# The radiation-limited Q of a baffled piston: dropping the small-size assumption

A piston of area $A$ and total moving mass $M$ that radiates sound from one face into a half-space has the quality factor

$$Q_0=\frac{2\pi c\,M}{\rho\,\omega A^2}, \tag{1}$$

provided that it is far smaller than the acoustic wavelength. Here $\rho$ and $c$ are the density and sound speed of the fluid, and $\omega$ is the angular resonance frequency.

The assumption examined here is the small size. In the first correction, dropping it lowers both the radiation resistance and the fluid's contribution to the inertia, and the two changes act on $Q$ in opposite directions. For the model of a nickel piston at 20 kHz in sulfur hexafluoride worked out below, the net effect raises $Q$ by 3.4 %.

## Premises and conventions

The following premises hold throughout.

- The piston is flat and rigid. It lies flush in an infinite rigid wall, the baffle, and moves normal to it with velocity amplitude $u$.
- The fluid fills the half-space in front of the baffle. It is uniform, at rest apart from the sound, and has no viscosity or heat conduction.
- The amplitude is small enough for linear acoustics, and no wave returns to the piston.
- The piston has solid mass $M_s$ and is held by a massless, lossless spring of stiffness $K$. Its back face carries no fluid load.

Radiation is therefore the sole loss, and $Q$ means the radiation-limited quality factor. Amplitudes carry the time factor $e^{-i\omega t}$, and $k=\omega/c$ is the wavenumber. Corrected and uncorrected values of $Q$ are compared at the same resonance frequency.

## The fluid load on a piston of any size

A surface element $dS'$ of the piston injects the volume flow $u\,dS'$ into the half-space. At distance $s$ it produces the pressure

$$dp=-\frac{i\omega\rho\,u\,dS'}{2\pi}\,\frac{e^{iks}}{s}. \tag{2}$$

This is an outgoing solution of the wave equation. Its flow is radial, so it has no component through the baffle. Euler's equation, $i\omega\rho\,\mathbf v=\nabla p$, gives the flow $u\,dS'$ through a small hemisphere around the element, which fixes the prefactor.

Summing Eq. (2) over the source elements gives the pressure at one point of the face. A second integration over the face gives the force $Zu$ that opposes the motion, with

$$Z=-\frac{i\omega\rho A^2}{2\pi}\left\langle\frac{e^{iks}}{s}\right\rangle . \tag{3}$$

The brackets denote an average over all pairs of points on the face, and $s$ is the distance within a pair. Writing $Z=R-i\omega m$ splits the load into a radiation resistance $R$ and an added mass $m$:

$$R=R_0\,G,\qquad R_0=\frac{\rho\,\omega^2A^2}{2\pi c},\qquad G=\left\langle\frac{\sin ks}{ks}\right\rangle, \tag{4}$$

$$m=\frac{\rho A^2}{2\pi}\left\langle\frac{\cos ks}{s}\right\rangle . \tag{5}$$

## Defining Q when the load depends on frequency

An external force of amplitude $F$ drives the velocity $u=F/(R-iX)$, where

$$X=\omega\,(M_s+m)-\frac{K}{\omega}.$$

The velocity lags the force by the angle $\varphi=\arctan(X/R)$. We define resonance by $X=0$, and the quality factor by the slope of the phase there:

$$Q=\frac{\omega}{2}\,\frac{d\varphi}{d\omega}.$$

For a constant mass and a constant resistance this definition gives the familiar $\omega\times\text{mass}/\text{resistance}$.

At $X=0$ the derivative of $R$ drops out, leaving $d\varphi/d\omega=(dX/d\omega)/R$. The resonance condition $K=\omega^2(M_s+m)$ turns the slope of $X$ into $2(M_s+m)+\omega\,dm/d\omega$. Hence

$$Q=\frac{\omega\,(M_s+m_Q)}{R},\qquad m_Q=m+\frac{\omega}{2}\frac{dm}{d\omega}. \tag{6}$$

The fluid inertia that enters $Q$ is thus $m_Q$, and Eq. (5) gives it as

$$m_Q=\frac{\rho A^2}{2\pi}\left\langle\frac{\cos ks-\tfrac12\,ks\,\sin ks}{s}\right\rangle . \tag{7}$$

## Where the assumption enters

No step so far restricts the size of the piston. The assumption enters when the propagation factor $e^{iks}$ in Eq. (3) is replaced by $1+iks$, which requires $ks\ll1$ for every pair of points. In physical terms, sound must cross the face in a small fraction of a period.

The term $iks$ gives $G=1$, so that $R=R_0$ whatever the shape. The term 1 gives an added mass that is independent of frequency:

$$m=m_Q=m_0=\frac{\rho A^2}{2\pi}\left\langle\frac1s\right\rangle .$$

Equation (6) then becomes $Q=\omega M/R_0$, which is Eq. (1), and it identifies the total moving mass as $M=M_s+m_0$. We keep this meaning of $M$ from here on. Without the assumption, Eq. (6) reads

$$\frac{Q}{Q_0}=\frac1G\left(1+\frac{m_Q-m_0}{M}\right). \tag{8}$$

## The first correction

### Resistance

For every $y>0$ the sine obeys

$$1-\frac{y^2}{6}<\frac{\sin y}{y}<1-\frac{y^2}{6}+\frac{y^4}{120}.$$

Setting $y=ks$ and averaging brings in $\langle s^2\rangle$. Measure the two positions $\mathbf r$ and $\mathbf r'$ from the centroid of the face. Then $s^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$, and the last term averages to zero. It follows that $\langle s^2\rangle=2r_g^2$, where $r_g^2$ is the mean of $r^2$ over the face. Therefore

$$1-\frac{k^2r_g^2}{3}<G<1-\frac{k^2r_g^2}{3}+\frac{k^4\langle s^4\rangle}{120}. \tag{9}$$

The lower bound is the first correction, and the upper bound limits its error. Because $\sin y<y$, we also have $G<1$: the small-size formula overestimates the resistance for every shape.

### Inertia

The numerator in Eq. (7) expands as $1-(ks)^2+O(k^4s^4)$. Half of the quadratic term comes from the change in $m$ itself and half from its frequency derivative. Averaging gives

$$m_Q=m_0\left[1-k^2\,\frac{\langle s\rangle}{\langle 1/s\rangle}+O(k^4)\right].$$

### Both together

Inserting the two expansions into Eq. (8) gives the first correction for a face of any shape:

$$\frac{Q}{Q_0}=1+k^2\left[\frac{r_g^2}{3}-\frac{m_0}{M}\,\frac{\langle s\rangle}{\langle 1/s\rangle}\right]+O(k^4). \tag{10}$$

There is no term linear in $k$, because $G$ and $m_Q$ are both even functions of $k$.

## The circular piston

Take a disc of radius $a$, and set $x=ka$ and $t=s/2a$. The number of pairs with a given separation vector is proportional to the overlap of the disc with a copy of itself shifted by $s$. That overlap consists of two circular segments and has the area $2a^2g(t)$, with

$$g(t)=2\int_t^1\sqrt{1-v^2}\,dv=\arccos t-t\sqrt{1-t^2}.$$

Multiplying the overlap by $2\pi s\,ds/A^2$ gives the fraction of pairs in the interval $dt$, namely $(16/\pi)\,t\,g(t)\,dt$ for $0\le t\le1$. One integration by parts gives the moments in terms of Euler's beta function $B$:

$$\langle s^n\rangle=\frac{16\,(2a)^n}{\pi(n+2)}\,B\!\left(\frac{n+3}{2},\frac32\right).$$

The four needed here are

$$\left\langle\frac1s\right\rangle=\frac{16}{3\pi a},\qquad\langle s\rangle=\frac{128\,a}{45\pi},\qquad\langle s^2\rangle=a^2,\qquad\langle s^4\rangle=\frac{5a^4}{3}.$$

They give $m_0=\tfrac83\rho a^3$, $r_g^2=a^2/2$ and $\langle s\rangle/\langle1/s\rangle=\tfrac{8}{15}a^2$. Equation (10) becomes

$$\boxed{\;\frac{Q}{Q_0}=1+(ka)^2\left[\frac16-\frac{8}{15}\,\frac{m_0}{M}\right]+O\!\left((ka)^4\right)\;} \tag{11}$$

The first term in the square bracket comes from the resistance and the second from the inertia. They cancel at $m_0/M=5/16$. When the fluid makes up a smaller share of the moving mass than this, the first correction raises $Q$. When the share is larger, it lowers $Q$.

### Values to all orders

The error of Eq. (11) can be found by evaluating Eq. (8) without truncation. The even moments satisfy $\langle s^{2n}\rangle/(2n+1)!=2a^{2n}/[(n+1)!\,(n+2)!]$, so the sine series in Eq. (4) sums to an expression in the Bessel function $J_1$:

$$G=\sum_{n=0}^{\infty}\frac{2\,(-1)^n x^{2n}}{(n+1)!\,(n+2)!}=\frac{2}{x^2}\left[1-\frac{J_1(2x)}{x}\right]. \tag{12}$$

The series begins $1-x^2/6+x^4/72$, in agreement with Eq. (9). With the same distribution of pairs, Eq. (7) reduces to a single integral:

$$m_Q=4\rho a^3\int_0^1 g(t)\,\bigl[\cos 2xt-xt\,\sin 2xt\bigr]\,dt. \tag{13}$$

### Why the resistance falls

Far from the disc, at an angle $\theta$ from its axis, the waves from different elements arrive with different phases. Averaging the phase factor of Eq. (2) over the face multiplies the pressure of a point source of the same volume flow by

$$D(\theta)=\frac{2J_1(x\sin\theta)}{x\sin\theta}=1-\frac{x^2\sin^2\theta}{8}+O(x^4).$$

On the axis $D=1$, while off the axis the waves partly cancel. The radiated power $R|u|^2/2$ is the intensity $|p|^2/2\rho c$ integrated over a distant hemisphere, which gives

$$G=\int_0^{\pi/2}D^2\sin\theta\,d\theta=1-\frac{x^2}{4}\cdot\frac23+O(x^4).$$

This reproduces the coefficient $1/6$.

## Size of the correction for nickel in sulfur hexafluoride

We model the gas as ideal, with molecular mass $m_g$ = 146 amu, temperature $T$ = 300 K and pressure $p_0$ = 100 kPa. Its heat-capacity ratio is assumed to be $\gamma$ = 1.1. Then

$$\rho=\frac{p_0\,m_g}{k_BT},\qquad c=\sqrt{\frac{\gamma k_BT}{m_g}},$$

where $k_B$ is Boltzmann's constant. These give $\rho$ = 5.85 kg/m³ and $c$ = 137 m/s. At 20 kHz the wavelength is 6.85 mm.

We model the nickel piston as a rigid disc with an assumed radius of 0.5 mm, an assumed thickness of 20 µm and an assumed density of 9000 kg/m³. All results below belong to this model. A spring of stiffness 2260 N/m places the resonance at 20 kHz.

| Quantity | Value |
|---|---|
| Size parameter $ka$ | 0.458 |
| Solid mass $M_s$ | 1.41 × 10⁻⁷ kg |
| Added mass $m_0$ | 1.95 × 10⁻⁹ kg |
| Fluid share $m_0/M$ | 1.36 % |
| Small-size resistance $R_0$ | 6.62 × 10⁻⁵ kg/s |
| Resistance factor $G$, Eq. (12) | 0.9656 |
| $Q_0$, Eq. (1) | 272.1 |
| $Q$ with the first correction, Eq. (11) | 281.2 |
| $Q$ to all orders, Eqs. (8), (12) and (13) | 281.4 |

In Eq. (11) the resistance term raises $Q$ by 3.50 % and the inertia term lowers it by 0.15 %. **The first correction is therefore an increase of 3.35 %.** The change to all orders is 3.41 %, so the higher terms together add 0.06 % of $Q_0$.

### Dependence on radius

In the next table the thickness, gas and resonance frequency stay fixed, and the spring is retuned for each radius.

| Radius (mm) | $ka$ | $Q_0$ | First correction (%) | Change to all orders (%) |
|---|---|---|---|---|
| 0.25 | 0.229 | 1081 | 0.856 | 0.860 |
| 0.5 | 0.458 | 272 | 3.35 | 3.41 |
| 1.0 | 0.917 | 69 | 12.8 | 13.8 |

In each row the first correction lies below the full change, and the gap widens with radius.

The relative change $Q/Q_0-1$ is plotted against the radius for a thickness of 20 µm and a resonance at 20 kHz in the model gas, together with the two terms of Eq. (11). The resistance term outweighs the negative inertia term over the whole range shown. Their sum, the first correction, follows the result to all orders closely at small radii and falls increasingly short of it as $ka$ approaches and passes 1.

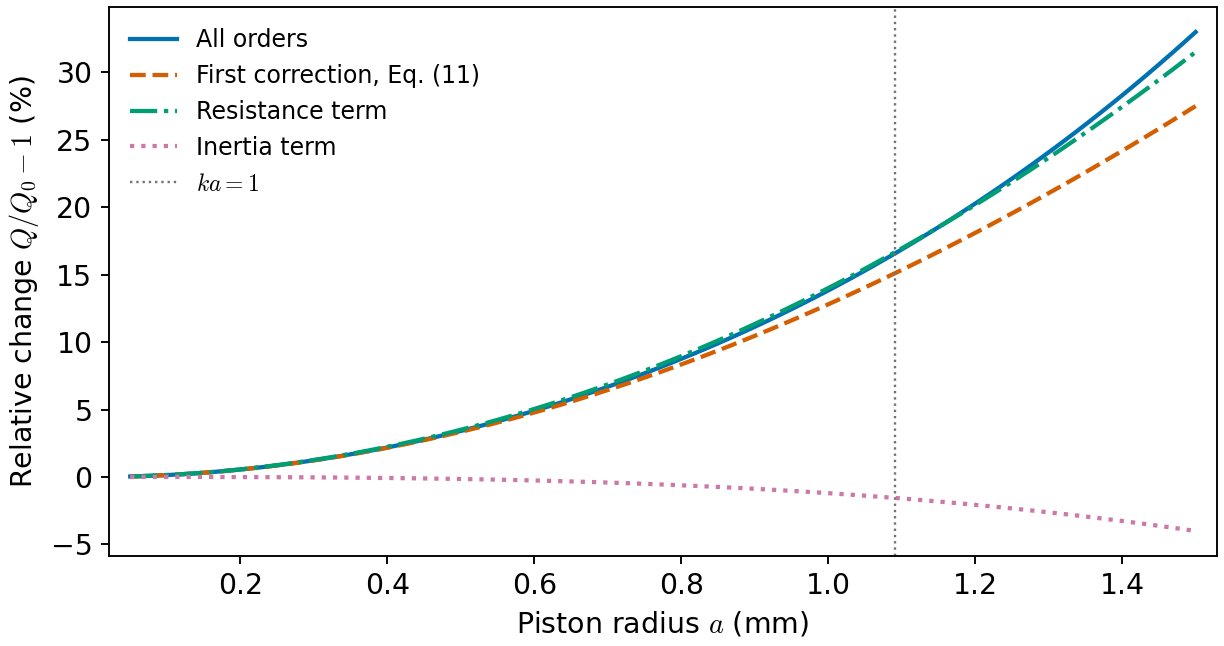

To keep the resistance term below a tolerance $\varepsilon$, the radius must satisfy $ka<\sqrt{6\varepsilon}$. For $\varepsilon$ = 1 % this means a radius below 0.267 mm in the model gas, or a diameter below 0.078 of a wavelength.

### Dependence on shape

At a given area, the disc has the smallest $r_g$. To see this, centre a disc of equal area on the centroid of any other face. The parts of the face outside the disc lie farther from the centre than the equal area of the disc that the face leaves uncovered. The disc therefore has the smallest resistance term in Eq. (10).

A rectangle of area $A$ and side ratio $\beta$ has $r_g^2=A(\beta+1/\beta)/12$. Its resistance term is that of the equal-area disc multiplied by $\pi(\beta+1/\beta)/6$. At the area of the model piston the term is 3.67 % for a square and 7.79 % for a rectangle with $\beta$ = 4.

### Dependence on the gas

Here the disc and the resonance frequency stay fixed, and the spring is retuned for each gas and pressure. In the ideal-gas model the resistance term of the disc is

$$\frac{(ka)^2}{6}=\frac{\omega^2a^2\,m_g}{6\,\gamma k_BT}.$$

At fixed $\gamma$ and $T$ it grows in proportion to the molecular mass, and it does not contain the pressure. At a fixed resonance frequency, lowering the pressure raises $Q_0$ and reduces $m_0/M$, but leaves $G$ unchanged. As $m_0/M$ tends to zero, Eq. (8) shows that the relative change in $Q$ tends to $1/G-1$, which is 3.56 % for the model piston.